\section*{Question: oxide growth on silicon with simultaneous HF vapour removal (20 marks)}

A planar silicon surface is oxidised while HF vapour removes the oxide from its outer face. The oxide thickness is $x(t)$. Growth alone would follow the parabolic law $x^2=Bt$; removal takes away oxide thickness at the constant rate $v>0$. The surface is bare at $t=0$. Hence, for $x>0$,
\begin{equation}
\frac{dx}{dt}=\frac{B}{2x}-v .
\label{rate}
\end{equation}
Forming unit thickness of oxide consumes a thickness $\varphi$ of silicon. The depth of the silicon/oxide interface below the original silicon surface is $h$, counted positive into the silicon.

The model system has the assumed parameters $B=$ 0.4~nm$^2$\,s$^{-1}$, $v=$ 0.02~nm\,s$^{-1}$ and $\varphi=$ 0.45.

\begin{enumerate}
\item[(a)] Find the limiting thickness, the growth law $t(x)$ and the steady recession rate of the silicon by separating variables. (6 marks)
\item[(b)] Derive the same results from diffusion of the oxidant and a balance of oxide, without integrating over time. (8 marks)
\item[(c)] State what each route assumes. (2 marks)
\item[(d)] Find the limiting thickness, the time to reach a fraction 0.9 of it, and the oxide thickness and silicon recess after 1800~s. (4 marks)
\end{enumerate}

\section*{(a) First derivation: separation of variables}

\textbf{Limiting thickness.} The right-hand side of (\ref{rate}) vanishes at
\begin{equation}
x_s=\frac{B}{2v}.
\label{xs}
\end{equation}
Substituting $B=2vx_s$ gives
\begin{equation}
\frac{dx}{dt}=v\,\frac{x_s-x}{x}.
\label{ratexs}
\end{equation}
The rate is positive for $0<x<x_s$ and negative for $x>x_s$. A layer on either side of $x_s$ therefore moves towards it. \hfill [2 marks]

\textbf{Growth law.} For $0<x<x_s$ the variables separate:
\begin{equation}
v\,dt=\frac{x\,dx}{x_s-x}
=\left(-1+\frac{x_s}{x_s-x}\right)dx .
\end{equation}
The growth rate diverges at $x=0$, but the integrand $x/(x_s-x)$ vanishes there, so the integral may start from the bare surface. With $x'$ as integration variable,
\begin{equation}
vt=\int_0^x\left(-1+\frac{x_s}{x_s-x'}\right)dx'
=-x-x_s\ln\left(1-\frac{x}{x_s}\right).
\label{law}
\end{equation}
The integrand is positive for $0<x'<x_s$, so $t$ increases with $x$. It runs from zero at $x=0$ to infinity as $x\to x_s$. Each finite time $t\ge 0$ therefore has one thickness in the interval $0\le x<x_s$, and the layer approaches $x_s$ without reaching it in finite time. \hfill [2 marks]

\textbf{Check at early times.} Expanding the logarithm to second order in $x/x_s$ gives
\begin{equation}
vt\simeq\frac{x^2}{2x_s},
\qquad\mbox{so}\qquad
x^2\simeq 2vx_st=Bt .
\end{equation}
The parabolic law is recovered with the correct factor.

The oxide thickness $x$ is plotted against time $t$ on logarithmic axes for the model system, with $B=$ 0.4~nm$^2$\,s$^{-1}$ and $v=$ 0.02~nm\,s$^{-1}$ held fixed. At early times growth with removal lies close to the parabolic law; later it falls below that law and levels off towards $x_s$, while the parabolic law continues past the limit.

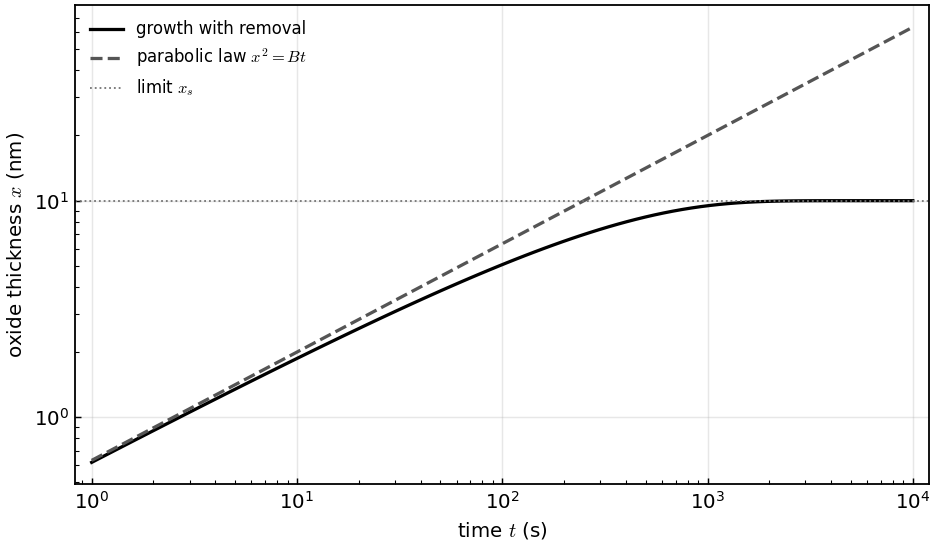

\textbf{Recession.} Oxide forms at the rate $B/(2x)$, so silicon is consumed at the rate
\begin{equation}
\frac{dh}{dt}=\varphi\,\frac{B}{2x}.
\end{equation}
At $x=x_s$ the formation rate equals $v$, and
\begin{equation}
\left.\frac{dh}{dt}\right|_{x=x_s}=\varphi v .
\label{recession}
\end{equation}
The outer oxide face lies at depth $h-x$. With $x$ constant, it recedes at the same rate $\varphi v$. The thickness is stationary while both boundaries move into the solid. \hfill [2 marks]

\section*{(b) Second derivation: oxidant diffusion and oxide balance}

\textbf{Formation rate from diffusion.} Let $z$ run inward from the outer oxide face, and let $c(z)$ be the concentration of dissolved O$_2$. Its diffusion coefficient is $D$. The profile is quasi-steady, with a fixed concentration $C^*$ at the outer face and complete consumption at the silicon:
\begin{equation}
D\frac{d^2c}{dz^2}=0,\qquad c(0)=C^*,\qquad c(x)=0 .
\end{equation}
The solution is $c=C^*(1-z/x)$, and the inward flux is $J=-D\,dc/dz=DC^*/x$.

One O$_2$ molecule forms one SiO$_2$ unit. Let the oxide contain $N$ such units per volume, and let $G(t)$ be the total oxide thickness formed since $t=0$, including the part already removed. Then
\begin{equation}
\frac{dG}{dt}=\frac{J}{N}=\frac{DC^*}{Nx}=\frac{B}{2x},
\qquad B=\frac{2DC^*}{N}.
\label{growth}
\end{equation}
\hfill [2 marks]

\textbf{Balance.} The oxide present is the oxide formed less the oxide removed:
\begin{equation}
x=G-vt .
\label{balance}
\end{equation}

\textbf{Thickness as a function of oxide formed.} Take $G$ instead of $t$ as the independent variable. Equation (\ref{growth}) gives $dt/dG=2x/B$. Differentiating (\ref{balance}) with respect to $G$ then yields
\begin{equation}
\frac{dx}{dG}=1-\frac{2v}{B}\,x=1-\frac{x}{x_s},
\qquad x_s=\frac{B}{2v}.
\end{equation}
This equation is linear and regular at $x=0$. Multiplication by $e^{G/x_s}$ gives
\begin{equation}
\frac{d}{dG}\left(x\,e^{G/x_s}\right)=e^{G/x_s}.
\end{equation}
Integration from $G=0$, where $x=0$, gives
\begin{equation}
x=x_s\left(1-e^{-G/x_s}\right).
\label{xG}
\end{equation}
\hfill [3 marks]

\textbf{Return to time.} Solving (\ref{xG}) for the oxide formed,
\begin{equation}
G=-x_s\ln\left(1-\frac{x}{x_s}\right).
\end{equation}
The balance (\ref{balance}) now supplies the time directly:
\begin{equation}
vt=G-x=-x-x_s\ln\left(1-\frac{x}{x_s}\right).
\label{law2}
\end{equation}
The two terms have separate meanings: the logarithmic term is all the oxide formed, and $-x$ subtracts the oxide still present.

\textbf{Limit.} Since $x\ge 0$, the balance requires $G\ge vt$. Thus $G\to\infty$ as $t\to\infty$, and (\ref{xG}) gives $x\to x_s$. \hfill [2 marks]

\textbf{Recession.} The silicon consumed is proportional to the oxide formed:
\begin{equation}
h=\varphi G=\varphi\,(x+vt).
\label{recess}
\end{equation}
As $x\to x_s$, the difference $h-\varphi vt$ tends to the constant $\varphi x_s$. The recess therefore approaches a straight line of slope $\varphi v$, in agreement with (\ref{recession}). \hfill [1 mark]

\section*{(c) What each route assumes}

\textbf{First route.} The rate law (\ref{rate}) is taken as given. Its constants $B$ and $v$ depend on neither time nor thickness, and the layer starts from $x=0$. The growth law needs no statement about the transported species or the reaction. The recession rate needs the constant ratio $\varphi$ as well. \hfill [1 mark]

\textbf{Second route.} The rate law is built from these premises:
\begin{itemize}
\item transport is planar, with constant $D$ and $C^*$;
\item the O$_2$ profile is quasi-steady, and O$_2$ is consumed at the silicon alone;
\item the interface reaction holds the O$_2$ concentration there at zero;
\item the oxide has a constant density $N$ of SiO$_2$ units;
\item HF removes oxide at the outer face alone, at constant $v$, and does not attack the silicon.
\end{itemize}
The start is again a bare surface, and the recess again uses constant $\varphi$. If $v$ depended on time, the balance would become $x=G-\int_0^t v\,dt'$. The step to (\ref{xG}) uses constant $v$. \hfill [1 mark]

\section*{(d) Numerical results for the model system}

\textbf{Limiting thickness.} Equation (\ref{xs}) gives $x_s=$ 10~nm. \hfill [1 mark]

\textbf{Time to a fraction of the limit.} For $x=fx_s$ with $f=$ 0.9, equation (\ref{law}) becomes
\begin{equation}
t_f=\frac{x_s}{v}\left[-f-\ln(1-f)\right],
\end{equation}
which gives $t_f=$ 701~s. \hfill [1 mark]

\textbf{Thickness at a given time.} Set $\tau=vt/x_s$ and $w=x/x_s-1$. Equation (\ref{law}) becomes $w+\ln(-w)=-1-\tau$, or $we^w=-e^{-1-\tau}$. Since $-1\le w<0$, the principal branch $W_0$ of the Lambert function applies:
\begin{equation}
x=x_s\left[1+W_0\left(-e^{-1-\tau}\right)\right].
\end{equation}
After 1800~s, $\tau=$ 3.60 and $x=$ 9.90~nm. \hfill [1 mark]

\textbf{Silicon recess.} Equation (\ref{recess}) gives $h=$ 20.7~nm at the same time. The steady recession rate is $\varphi v=$ 0.00900~nm\,s$^{-1}$. \hfill [1 mark]